# Capacitive energy floor of a full-barrier voltage write

A voltage across a magnetic tunnel junction can remove the energy barrier that retains the stored bit. The seven problems below derive the electrical energy this takes,

$$E=\frac{\varepsilon d\,(\Delta k_BT)^2}{2\xi^2A},$$

and evaluate it for a CoFeB/MgO junction.

**Conventions and premises**

- The free layer is a circular disc of area $A$ with uniform magnetization at angle $\theta$ to the film normal. No external or stray magnetic field acts on it.
- The barrier has thickness $d$ and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. The whole voltage $V$ drops across it, and the field $F=V/d$ is uniform.
- $V>0$ is the polarity that lowers the perpendicular anisotropy. The interfacial anisotropy energy per area is $K_i(F)=K_{i0}-\xi F$ with constant $\xi>0$, in J/(V m).
- $\Delta$ is the zero-voltage barrier divided by $k_BT$. The shorthand $E_0=\Delta k_BT$ is used throughout.

## Problem 1: The barrier under voltage

The demagnetizing energy favours in-plane magnetization and contributes $-\kappa A\sin^2\theta$, where $\kappa$ does not depend on voltage. Find the barrier between $\theta=0$ and $\theta=\pi$ as a function of $V$.

**Solution.** Up to a constant, the magnetic energy at fixed voltage is

$$G_m(\theta,V)=A\left(K_{i0}-\kappa-\frac{\xi V}{d}\right)\sin^2\theta .$$

While the bracket is positive, the minima lie at $\theta=0$ and $\theta=\pi$. Every continuous path between them crosses $\theta=\pi/2$, where $\sin^2\theta$ has its maximum. The barrier is therefore

$$E_b(V)=G_m(\pi/2,V)-G_m(0,V)=A(K_{i0}-\kappa)-\frac{\xi AV}{d}.$$

At $V=0$ this must equal $E_0$, so $A(K_{i0}-\kappa)=E_0$ and

$$E_b(V)=E_0-\frac{\xi A}{d}V .$$

The two anisotropy constants enter through their difference, which $\Delta$ already fixes. Neither is needed separately from here on.

## Problem 2: The cancelling voltage

Find the voltage $V_c$ and the field $F_c$ at which the barrier vanishes. What remains of the barrier at a fraction $f$ of $V_c$, with $0\le f\le1$?

**Solution.** Setting $E_b(V_c)=0$ gives

$$V_c=\frac{E_0d}{\xi A},\qquad F_c=\frac{V_c}{d}=\frac{E_0}{\xi A}.$$

The field is the areal barrier density $E_0/A$ divided by $\xi$, and the barrier thickness has dropped out of it. A thinner barrier lowers the voltage in proportion to $d$ but leaves the field unchanged.

Inserting $V=fV_c$ into the result of Problem 1 gives

$$E_b(fV_c)=(1-f)E_0 .$$

Half the voltage thus removes half the barrier. A full-barrier write needs $f=1$.

## Problem 3: The stored energy

Treat the junction as a parallel-plate capacitor without fringe fields and keep the magnetization at $\theta=0$. Find the energy stored at $V_c$.

**Solution.** The capacitance is $C=\varepsilon A/d$. Raising the voltage from $v$ to $v+dv$ moves the charge $C\,dv$ through the potential difference $v$, so

$$E=\int_0^{V_c}Cv\,dv=\frac12CV_c^2=\frac12\,\frac{\varepsilon A}{d}\left(\frac{E_0d}{\xi A}\right)^2 .$$

One power of $A$ and one power of $d$ cancel, which leaves

$$\boxed{E=\frac{\varepsilon d\,(\Delta k_BT)^2}{2\xi^2A}}$$

The field energy gives the same result. The energy density $\tfrac12\varepsilon F_c^2$ fills the volume $Ad$, and $F_c=E_0/(\xi A)$ turns $\tfrac12\varepsilon F_c^2Ad$ into the boxed expression.

Because $\tfrac12CV^2$ rises with $V$, any voltage above $V_c$ stores more. Within the set of voltages that remove the whole barrier, $V_c$ is the cheapest.

## Problem 4: Does the magnet change the electrical bill?

The anisotropy depends on voltage, so the charge must depend on the magnetization. Find this charge. Then find the work the source does while the magnetization turns at constant $V_c$.

**Solution.** The potential suited to fixed voltage is the electric enthalpy

$$G(V,\theta)=-\frac12CV^2+\left(E_0-\frac{\xi AV}{d}\right)\sin^2\theta ,$$

where $C$ is the capacitance at $\theta=0$. The charge follows by differentiation:

$$Q=-\frac{\partial G}{\partial V}=CV+\frac{\xi A}{d}\sin^2\theta .$$

A constant added to $Q$ would not alter the work $\int V\,dQ$, so the zero of charge is free.

At $\theta=0$ the second term vanishes, and charging costs $\tfrac12CV_c^2$ as found in Problem 3. If the magnetization then turns to angle $\theta$ at constant $V_c$, the source supplies

$$W_{\rm rot}=V_c\,\frac{\xi A}{d}\sin^2\theta=E_0\sin^2\theta .$$

The source lends the barrier energy on the way to the equator and receives it back on the way to $\theta=\pi$. The energy held by the junction is

$$U=G+QV=\frac12CV^2+E_0\sin^2\theta .$$

Two consequences follow.

1. At $V_c$ every orientation satisfies $U\ge\tfrac12CV_c^2$, with equality at $\theta=0$ and $\theta=\pi$. Starting from $V=0$, $\theta=0$, the energy that must be put into the junction to reach $V_c$ is at least $E$.
2. At $V_c$ the enthalpy $G$ does not depend on $\theta$, so the anisotropy exerts no torque. Energy spent on any other torque that turns the magnetization is a separate item and is not part of $E$.

## Problem 5: Charging through a resistor

A source charges the junction through a series resistance $R_s$, with $\theta=0$ and no leakage through the barrier. The source voltage rises linearly from 0 to $V_c$ in the time $t_r$ and then stays at $V_c$. Find the heat in the resistor relative to $E$.

**Solution.** Let $\tau=R_sC$ and $x=t_r/\tau$. During the ramp the capacitor voltage $v$ obeys

$$\tau\frac{dv}{dt}+v=V_c\frac{t}{t_r},\qquad v(0)=0,$$

with the solution

$$v(t)=\frac{V_c}{t_r}\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

The current is

$$i=C\frac{dv}{dt}=\frac{CV_c}{t_r}\left(1-e^{-t/\tau}\right).$$

After the ramp the current decays from its value at $t_r$ as $e^{-(t-t_r)/\tau}$. With $s=t/\tau$ in the first integral and $s=(t-t_r)/\tau$ in the second, the total heat is

$$L=R_s\int_0^\infty i^2dt=\frac{CV_c^2}{x^2}\left[\int_0^x(1-e^{-s})^2ds+(1-e^{-x})^2\int_0^\infty e^{-2s}ds\right].$$

The first integral equals $x-2(1-e^{-x})+\tfrac12(1-e^{-2x})$. The second term equals $\tfrac12(1-e^{-x})^2$. Their sum is $x-1+e^{-x}$. Since $CV_c^2=2E$,

$$\frac{L}{E}=g(x)=\frac{2\,(x-1+e^{-x})}{x^2}=2\int_0^1(1-s)\,e^{-xs}\,ds .$$

The integral form shows that $g$ falls steadily as $x$ grows. Its limits are:

- **Sudden step, $x\to0$:** $g\to1$. The source supplies $2E$, half of which becomes heat.
- **Slow ramp, $x\to\infty$:** $g\to0$. The supplied energy approaches $E$ from above.

A ramp of 10 time constants gives $g=$ 0.180.

The supplied energy is $E(1+g)$, so $E$ is its greatest lower bound over ramp times. This is the sense in which $E$ is a floor. It bounds the energy that must be delivered before the barrier is gone. Whether $E$ is then lost depends on the discharge: if the junction is shorted through a resistor at $\theta=0$ or $\theta=\pi$, all of $E$ becomes heat, and the full cycle dissipates $E(1+g)$.

## Problem 6: Leakage during the pulse

The junction is held at $V_c$ for a time $t_p$ while a tunnel current $I$ flows. Define the resistance-area product at this voltage as $r_A=V_cA/I$ and take it as constant during the hold. When does the leakage heat stay below $E$?

**Solution.** The leakage heat is

$$L_{\rm leak}=V_cI\,t_p=\frac{V_c^2A\,t_p}{r_A}.$$

Division by $E=\varepsilon AV_c^2/(2d)$ gives

$$\frac{L_{\rm leak}}{E}=\frac{2d\,t_p}{\varepsilon r_A}.$$

The area cancels, and so does $V_c$ except for its effect on the value of $r_A$. The leakage heat stays below the stored energy if

$$r_A>\frac{2d\,t_p}{\varepsilon}.$$

Leakage adds to the supplied energy and leaves the floor $E$ in place. The inequality tells whether the capacitive part is the larger of the two.

## Problem 7: Scaling, and the 20 nm junction

**(a)** How does $E$ change when the junction shrinks at fixed $\Delta$, $T$, $\xi$, $\varepsilon$ and $d$? Compare this with shrinking at a fixed areal barrier density $\sigma=E_0/A$.

**(b)** The field in the barrier must not exceed a ceiling $F_m$. Find the smallest area that permits a full-barrier write, and the floor at that area.

**(c)** Evaluate the results for a CoFeB/MgO junction of diameter 20 nm with $\Delta=$ 60 at 300 K.

**Solution (a).** At fixed $\Delta$ the capacitance falls as $A$, while $V_c^2$ rises as $A^{-2}$. The product gives $E\propto A^{-1}$. With $A=\pi D^2/4$ for diameter $D$,

$$E=\frac{2\varepsilon d\,(\Delta k_BT)^2}{\pi\xi^2D^2},$$

so halving the diameter multiplies the floor by four.

At fixed $\sigma$ the substitution $E_0=\sigma A$ gives

$$E=\frac{\varepsilon d\sigma^2A}{2\xi^2},$$

which falls with the area. In that case $\Delta=\sigma A/(k_BT)$ falls as well. The growth of $E$ on shrinking is thus the price of keeping $\Delta$: the same barrier has to be cancelled through a smaller interface.

**Solution (b).** The condition $F_c=E_0/(\xi A)\le F_m$ requires

$$A\ge A_{\min}=\frac{E_0}{\xi F_m},\qquad D_{\min}=\sqrt{\frac{4E_0}{\pi\xi F_m}} .$$

Inserting $A_{\min}$ into the boxed result gives the largest floor that the ceiling permits at fixed $\Delta$:

$$E(A_{\min})=\frac{\varepsilon d\,F_mE_0}{2\xi}.$$

For a given area, the same condition sets the smallest usable coefficient, $\xi_{\min}=E_0/(AF_m)$.

**Solution (c).** The barrier is given the static dielectric constant of bulk rock-salt MgO at room temperature, $\varepsilon_r=$ 9.8 (compiled value, Hong 2013). The remaining parameters belong to a model junction:

- assumed barrier thickness $d=$ 1.5 nm
- assumed coefficient $\xi=$ 10⁻¹² J/(V m)
- assumed field ceiling $F_m=$ 1 V/nm
- assumed hold time $t_p=$ 0.5 ns

The results are therefore those of the model. Step by step:

| Quantity | Expression | Value |
|---|---|---|
| Retention barrier | $E_0=\Delta k_BT$ | 2.49 × 10⁻¹⁹ J |
| Area | $A=\pi D^2/4$ | 314 nm² |
| Capacitance | $C=\varepsilon A/d$ | 1.82 × 10⁻¹⁷ F |
| Cancelling field | $F_c=E_0/(\xi A)$ | 0.791 V/nm |
| Cancelling voltage | $V_c=F_cd$ | 1.19 V |
| Energy floor | $E=\tfrac12CV_c^2$ | 1.28 × 10⁻¹⁷ J |

The capacitor charge at $V_c$ amounts to 135 elementary charges. The floor is 51.5 times the retention barrier, or 3090 $k_BT$. Removing the barrier electrically therefore ties up more energy than the barrier itself contains. A sudden voltage step draws 2.56 × 10⁻¹⁷ J from the source.

The cancelling field lies below the assumed ceiling. The ceiling is reached at $D_{\min}=$ 17.8 nm, where the floor is 1.62 × 10⁻¹⁷ J. At the given diameter the coefficient must be at least $\xi_{\min}=$ 7.91 × 10⁻¹³ J/(V m).

Changing the diameter at fixed $\Delta$ gives:

| $D$ (nm) | $F_c$ (V/nm) | $V_c$ (V) | $E$ (J) | Within the ceiling |
|---|---|---|---|---|
| 40 | 0.198 | 0.297 | 3.20 × 10⁻¹⁸ | yes |
| 20 | 0.791 | 1.19 | 1.28 × 10⁻¹⁷ | yes |
| 10 | 3.16 | 4.75 | 5.12 × 10⁻¹⁷ | no |

The floor depends on $\xi$ through $\xi^{-2}$. Two smaller assumed coefficients at the original diameter show the effect:

| $\xi$ (J/(V m)) | $F_c$ (V/nm) | $V_c$ (V) | $E$ (J) | Within the ceiling |
|---|---|---|---|---|
| 10⁻¹³ | 7.91 | 11.9 | 1.28 × 10⁻¹⁵ | no |
| 3 × 10⁻¹³ | 2.64 | 3.96 | 1.42 × 10⁻¹⁶ | no |
| 10⁻¹² | 0.791 | 1.19 | 1.28 × 10⁻¹⁷ | yes |

For the two smaller coefficients the boxed formula still returns an energy, but the model barrier cannot carry the required field. A full-barrier write has to satisfy both conditions: the energy $E$ must be supplied, and $F_c$ must stay within the ceiling.

The plot below shows the floor $E$ against the diameter for the three coefficients, together with the energy $\tfrac12\varepsilon F_m^2Ad$ stored at the field ceiling, with $\Delta=$ 60, $T=$ 300 K, $d=$ 1.5 nm, $\varepsilon_r=$ 9.8 and $F_m=$ 1 V/nm held fixed. A full-barrier write is possible only where the floor does not exceed the rising ceiling curve. The two meet at $D_{\min}$, which moves from 17.8 nm for the largest coefficient to 32.5 nm and 56.3 nm for the smaller ones.

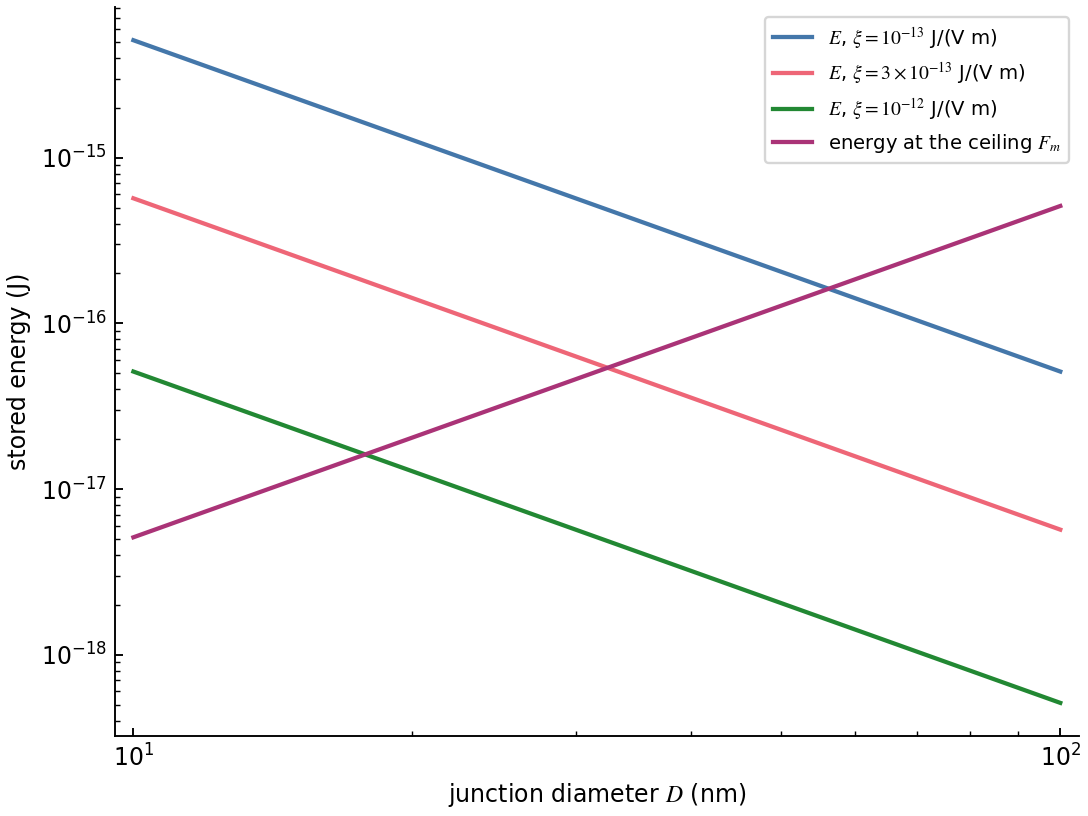

Finally, Problem 6 sets the leakage requirement. With the assumed hold time, leakage heat stays below $E$ if the resistance-area product at $V_c$ exceeds 1.73 × 10⁻⁸ Ω m². This threshold is the same for every diameter and every $\xi$ in the tables, because neither quantity enters $2d\,t_p/\varepsilon$.